Appendix A. Hooke's atom at ω = 1/2 and its density and Kohn–Sham potential

A.1 Premises and conventions

Two nonrelativistic electrons of mass m and charge −e move in three dimensions in an isotropic harmonic well of frequency ω that extends over all space. They repel each other by Coulomb's law in a uniform medium of relative permittivity κ, and no term of the Hamiltonian acts on spin. Lengths are measured in ℓ = 4πε₀κħ²/(me²), energies in E* = ħ²/(mℓ²) and frequencies in E*/ħ. For the free-electron mass and κ = 1 these are Hartree atomic units. With position vectors r₁ and r₂ measured from the centre of the well, the Hamiltonian of this system, Hooke's atom, is

H = −∇₁²/2 − ∇₂²/2 + ω²(r₁² + r₂²)/2 + 1/|r₁ − r₂|.  (A1)

The ground-state energies with one and with two electrons in the well are written E(1) and E(2). The density n is summed over spin and integrates to 2. The letter r denotes the distance from the centre, and a prime denotes a derivative, so that ∇²F = F″ + (2/r)F′ for a radial function F. Two abbreviations are used throughout:

f(r) = erf(r/√2),  h(r) = √(2/π) exp(−r²/2).  (A2)

They obey f′ = h and h′ = −rh. At the origin both h and f/r tend to h₀ = √(2/π). At large r both 1 − f and h vanish faster than any power of 1/r.

Ground states will be identified by a positivity lemma. Let K be a Hamiltonian made of the kinetic term −∇²/2, in any number of coordinates, and a local potential. Let Ψ be a positive, normalisable solution of KΨ = EΨ. Any trial function can be written χΨ, and an integration by parts with vanishing surface terms gives

⟨χΨ|K − E|χΨ⟩ = (1/2) ∫ Ψ² |∇χ|² ≥ 0,  (A3)

where the integral runs over all coordinates. Equality requires a constant χ. A positive eigenfunction is therefore the ground state, and that state is spatially nondegenerate.

A.2 The two-electron ground state

Introduce the centre-of-mass vector (r₁ + r₂)/2, of length R, and the relative vector r₁ − r₂, of length u. The Jacobian of this change has modulus 1, and r₁² + r₂² = 2R² + u²/2. The Hamiltonian separates into H = H_R + H_u, with

H_R = −∇_R²/4 + ω²R²,  H_u = −∇_u² + ω²u²/4 + 1/u.  (A4)

Direct differentiation shows that exp(−ωR²) is an eigenfunction of H_R with eigenvalue 3ω/2. For the relative motion take the spherically symmetric form p(u) exp(−ωu²/4), and write its eigenvalue as 3ω/2 + λ. The terms in ω²u² cancel, leaving

−p″ − (2/u − ωu) p′ + p/u = λp.  (A5)

Insert the linear polynomial p = 1 + bu:

(1 − 2b)/u + b + ωbu = λ + λbu.

The coefficients of 1/u, of 1 and of u must agree separately. The first condition gives b = 1/2, which cancels the Coulomb singularity. The second gives λ = b, and the third gives λ = ω. A linear polynomial thus solves (A5) if and only if ω = 1/2. This frequency is adopted from here on, so the external potential is r²/8. The centre-of-mass energy is 3/4 and the relative energy is 5/4, whence

Ψ = N (1 + u/2) exp[−(r₁² + r₂²)/4],  E(2) = 2.  (A6)

This function is positive, so by (A3) it is the ground state. It is symmetric under exchange of the positions, and the Pauli principle makes its spin factor the singlet.

The normalisation requires the moments I_k = ∫₀^∞ u^k exp(−u²/4) du = 2^k Γ((k + 1)/2), of which the following are needed:

I₁ = 2,  I₂ = 2√π,  I₃ = 8,  I₄ = 12√π,  I₅ = 64,  I₆ = 120√π.

In the separated coordinates Ψ² = N² (1 + u + u²/4) exp(−R² − u²/4). The centre-of-mass integral gives π^(3/2), and the relative integral gives 4π(I₂ + I₃ + I₄/4). Therefore

N² = 1/(4π^(5/2) D),  D = I₂ + I₃ + I₄/4 = 8 + 5√π.  (A7)

A single electron in the same well has the positive eigenfunction exp(−r²/4), with eigenvalue E(1) = 3/4. Removing one of the two electrons and leaving the other in its ground state thus lowers the energy by E(2) − E(1) = 5/4.

A.3 The density

The density is n(r) = 2 ∫ Ψ² d³r₂, with the first electron held at distance r from the centre. Let an overbar denote the average over r₂ with the normalised Gaussian weight (2π)^(−3/2) exp(−r₂²/2), and let g(r) be this average of (1 + u/2)² = 1 + u + u²/4. Then

n(r) = 2 (2π)^(3/2) N² exp(−r²/2) g(r).  (A8)

In u² = r² + r₂² − 2 r₁·r₂ the last term averages to zero, and each Cartesian component of r₂ has unit variance. The average of u² is therefore r² + 3.

The average of u is taken in two stages. Let t be the length of r₂ and μ the cosine of the angle between the two position vectors. The angular average is

(1/2) ∫₋₁¹ √(r² + t² − 2rtμ) dμ = [(r + t)³ − |r − t|³]/(6rt).

This equals r + t²/(3r) for t < r and t + r²/(3t) for t > r. The remaining radial weight is t² h(t) dt, so

ū = ∫₀^r [r + t²/(3r)] t² h(t) dt + ∫_r^∞ [t + r²/(3t)] t² h(t) dt.

Integration by parts with h′ = −th gives the four integrals that occur:

∫₀^r t² h dt = f − rh,  ∫₀^r t⁴ h dt = 3f − (r³ + 3r)h,

∫_r^∞ t h dt = h,  ∫_r^∞ t³ h dt = (r² + 2)h.

On substitution the terms in r²h cancel, and

ū = (r + 1/r) f + h.  (A9)

Adding the three contributions 1, ū and (r² + 3)/4 yields

g(r) = 7/4 + r²/4 + (r + 1/r) f + h.  (A10)

With N² from (A7), the constant in (A8) is √2/(πD), so that n = hg/(√π D). Written out,

n(r) = [2/(π^(3/2) (8 + 5√π))] exp(−r²/2) {√(π/2) [7/4 + r²/4 + (r + 1/r) erf(r/√2)] + exp(−r²/2)}.  (A11)

No approximation has entered since (A1), so this is the exact ground-state density of the model at ω = 1/2. It is positive everywhere, because g is the average of a quantity not smaller than 1. Since f/r is a smooth even function, g is also smooth and even, with g(0) = 7/4 + 2h₀ and g′(0) = 0.

A.4 Inversion of the Kohn–Sham equation

The Kohn–Sham system is defined as two noninteracting electrons in a local, spin-independent potential v_s whose ground state has the density (A11). In that state both electrons occupy the lowest orbital φ with opposite spins. Taking φ positive, the condition n = 2φ² fixes φ = √(n/2). The orbital equation −∇²φ/2 + v_s φ = εφ can then be solved for the potential:

v_s = ε + ∇²√n/(2√n).  (A12)

Conversely, √(n/2) is a positive eigenfunction in the potential (A12), and by (A3) it is the lowest one. The Kohn–Sham potential therefore exists, and it is unique up to the additive constant ε. That constant is fixed by the convention that v_s − r²/8 vanishes as r → ∞.

To evaluate (A12), use the identity

∇²√n/(2√n) = ∇²(ln n)/4 + [(ln n)′]²/8.

Since ln n equals −r²/2 + ln g plus a constant,

(ln n)′ = −r + g′/g,  ∇²(ln n) = −3 + ∇²g/g − (g′/g)².

It follows that

v_s = ε − 3/4 + r²/8 + ∇²g/(4g) − rg′/(4g) − g′²/(8g²).  (A13)

The derivatives of (A10), taken with f′ = h and h′ = −rh, are

g′ = r/2 + (1 − 1/r²) f + h/r,  ∇²g = 3/2 + 2f/r.  (A14)

At large r one may put f = 1 and h = 0 without changing any term of an expansion in powers of 1/r. Then g = r²/4 + r + 7/4 + 1/r, and division of the series gives

∇²g/(4g) = 3/(2r²) − 4/r³ + O(r⁻⁴),

−rg′/(4g) = −1/2 + 1/r − 1/(2r²) − 2/r³ + O(r⁻⁴),

−g′²/(8g²) = −1/(2r²) + 2/r³ + O(r⁻⁴).

Their sum, inserted in (A13), is

v_s − r²/8 = ε − 5/4 + 1/r + 1/(2r²) − 4/r³ + O(r⁻⁴).  (A15)

The convention at infinity now requires

ε = 5/4 = E(2) − E(1).  (A16)

The orbital energy, obtained here from the tail of the density, thus equals the difference of total energies found in Section A.2. Inserting (A14) and (A16) in (A13) gives the potential in closed form:

v_s(r) = r²/8 + 1/2 + [(3 − r²)(1/2 + f/r) − h]/(4g) − g′²/(8g²).  (A17)

It is finite at the centre, where v_s(0) = (5 + 6h₀)/(7 + 8h₀).

A.5 Hartree, exchange and correlation potentials

The Hartree potential v_H is the electrostatic potential energy of an electron in the charge distribution n, and the Hartree energy is E_H = (1/2) ∫ n v_H d³r. For a spherical density the shell theorem gives

v_H(r) = (4√π/D) [Q(r)/r + P(r)],

where Q = ∫₀^r t² h g dt accounts for the charge inside the radius r and P = ∫_r^∞ t h g dt for the charge outside it. The two integrals are

Q = 5f/2 − (10r + r³)h/4 − (r² + 3)hf − rh² + (4/√π) erf(r),

P = 1 − f² + (9 + r²)h/4 + rhf + h².

To verify them, differentiate with the rules below (A2) and with d erf(r)/dr = √π h². This returns Q′ = r²hg and P′ = −rhg, and the boundary values are Q(0) = 0 and P(∞) = 0. Moreover Q(∞) = 5/2 + 4/√π = D/(2√π), which confirms that the density integrates to 2. In the sum Q/r + P the terms in r²h, rhf and h² cancel, leaving

v_H(r) = (4√π/D) [1 − f² − h/4 + (5/2 − 3h) f/r + 4 erf(r)/(√π r)].  (A18)

At the centre v_H(0) = (4√π/D)(1 + 9h₀/4 + h₀²). At large r the difference v_H − 2/r vanishes faster than any power of 1/r.

The exchange energy of a spin-unpolarised determinant with spin-summed density matrix γ is defined as

E_x = −(1/4) ∫∫ |γ(r₁, r₂)|²/|r₁ − r₂| d³r₁ d³r₂.  (A19)

For one doubly occupied orbital γ = 2φ(r₁)φ(r₂), so |γ|² = n(r₁)n(r₂) and E_x = −E_H/2. Each electron, with density n/2, contributes a self-repulsion E_H/4 to the Hartree energy, and E_x cancels the two contributions. The relation E_x = −E_H/2 holds for every density of this two-electron form, so it may be differentiated with respect to n. The exchange potential that vanishes at infinity is then v_x = −v_H/2.

The correlation potential is defined as the remainder in v_s = r²/8 + v_H + v_x + v_c. Hence

v_c = v_s − r²/8 − v_H/2,  (A20)

which (A17) and (A18) give in closed form. At large r the term 1/r in (A15) is cancelled by v_H/2, and

v_x = −1/r + …,  v_c = 1/(2r²) − 4/r³ + O(r⁻⁴),  (A21)

where the omitted part of v_x vanishes faster than any power. The correlation potential therefore approaches zero from above.

A.6 Energy components

The interaction energy is the mean of 1/u in the state (A6). The moments of Section A.2 give

V_ee = (I₁ + I₂ + I₃/4)/D = (4 + 2√π)/D.

The external energy is the mean of R²/4 + u²/16. The mean of R² is 3/2, and that of u² is (I₄ + I₅ + I₆/4)/D, so

V_ext = (7 + 9√π/2)/D.

The kinetic energy is what remains of the total:

T = 2 − V_ext − V_ee = (5 + 7√π/2)/D.

The kinetic energy of the Kohn–Sham system follows from φ = √(n/2):

T_s = ∫ |∇φ|² d³r = (1/8) ∫ n (g′/g − r)² d³r.  (A22)

The correlation energy is defined by E(2) = T_s + V_ext + E_H + E_x + E_c. With E_x = −E_H/2 this becomes

E_c = (T − T_s) + (V_ee − E_H/2).  (A23)

The sum T_s + V_ext + E_H + E_x is the expectation value of H in the Kohn–Sham determinant. By (A3) it cannot lie below E(2), so E_c ≤ 0.

A.7 The local density approximation for exchange

The local density approximation (LDA) for exchange assigns to each volume element the exchange energy of a uniform, spin-unpolarised electron gas of the same density. In that gas plane waves are doubly occupied up to the wave number k_F, with n = k_F³/(3π²). Integration over the Fermi sphere gives γ = 3n j₁(y)/y, where y = k_F u. The spherical Bessel functions needed are j₀ = (sin y)/y and j₁ = (sin y)/y² − (cos y)/y. By (A19) the exchange energy per volume is

e_x = −(9πn²/k_F²) ∫₀^∞ (j₁²/y) dy.

Differentiation shows that (j₀² + j₁²)′ = −4j₁²/y. The sum j₀² + j₁² falls from 1 at the origin to 0 at infinity, so the integral is 1/4. Eliminating k_F, integrating over space and taking the functional derivative gives

E_x^LDA = −(3/4)(3/π)^(1/3) ∫ n^(4/3) d³r,  v_x^LDA = −(3n/π)^(1/3).  (A24)

On the density (A11), v_x^LDA decays as r^(2/3) exp(−r²/6), whereas v_x decays as −1/r. The ratio v_x^LDA/v_x thus tends to zero at large r.

Define the exchange error as ΔE_x = E_x^LDA − E_x, with both terms evaluated on (A11). Since the density is the same in both, ΔE_x is an error of the functional and contains no error of the density. It equals E_H/2 + E_x^LDA, the part of the self-repulsion that the approximation leaves uncancelled. If E_x^LDA stands in for the whole of exchange and correlation, the total energy on this density becomes Ẽ = T_s + V_ext + E_H + E_x^LDA, and its error is

Ẽ − E(2) = ΔE_x − E_c.  (A25)

A.8 Numerical illustration: the LDA error in a model quantum dot

Consider a spherical two-electron quantum dot in a model semiconductor with a single isotropic parabolic band. Take an assumed effective mass of 0.1 free-electron masses and an assumed relative permittivity κ = 12. The units are then ℓ = 6.35 nm and E* = 18.9 meV. The condition ω = 1/2 selects a confinement quantum of 9.45 meV. Values in nm and meV belong to this model, while values in the reduced units hold for any m and κ that meet the condition.

The closed forms of Section A.6 give, in units of E*,

T = 0.6644,  V_ext = 0.8881,  V_ee = 0.4474.

Radial quadrature of (A22), of the Hartree integral with (A18), and of (A24) gives

T_s = 0.6352,  E_H = 1.0303,  E_x = -0.5151,  E_x^LDA = -0.4410.

Equation (A23) then yields E_c = -0.0385. The table lists the density (A11), in units of ℓ⁻³, and the potentials (A17), (A20) and (A24) together with v_x = −v_H/2, in units of E*.

r/ℓ    v_s − r²/8    v_x    v_x^LDA    v_c    n
0    0.7313    -0.7215    -0.4402    0.0098    0.0893
1    0.6140    -0.6371    -0.3904    -0.0230    0.0623
2    0.4340    -0.4675    -0.2625    -0.0334    0.0189
3    0.3162    -0.3317    -0.1276    -0.0155    0.00217
4    0.2455    -0.2500    -0.0441    -0.0045    8.96 × 10⁻⁵
6    0.1680    -0.1667    -0.0019    0.0013    6.88 × 10⁻⁹

The correlation potential is positive at the centre, negative at r = 2 and positive at r = 6, so it changes sign at least twice. The LDA exchange potential is shallower than v_x at every listed radius. The ratio v_x^LDA/v_x is 0.610 at the centre and 0.0112 at r = 6.

The plot below shows the four potentials of the table as functions of r at ω = 1/2, with v_c magnified by a factor of 5. At large r, v_s − r²/8 and v_x approach the slow tails 1/r and −1/r, whereas v_x^LDA dies out with the density. The correlation potential is much weaker than v_x, with a shallow well between its positive value at the centre and its small positive tail.

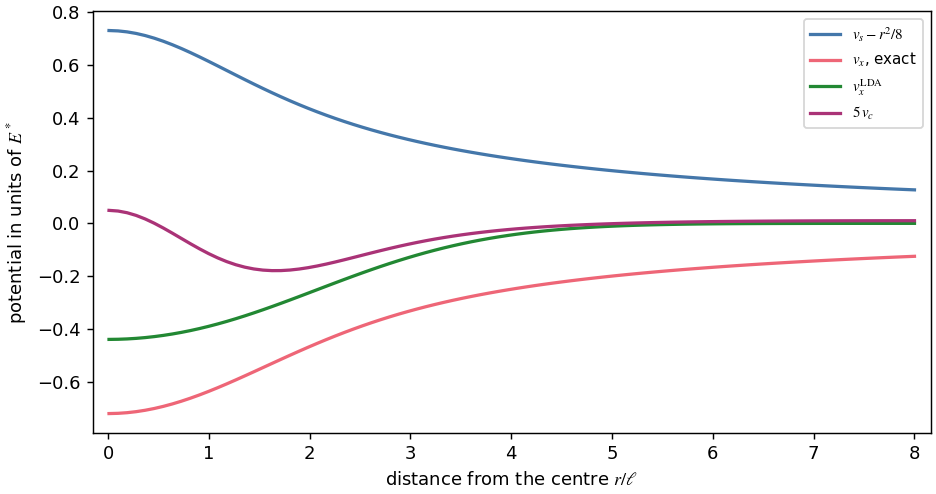

The exchange error is ΔE_x = 0.0741 E*, so the LDA underestimates the magnitude of the exchange energy by 14.4 %. In the model dot this is 1.40 meV. The omitted correlation energy adds 0.728 meV with the same sign, and by (A25) the total energy evaluated on the exact density lies 2.13 meV above the ground-state energy of 37.8 meV.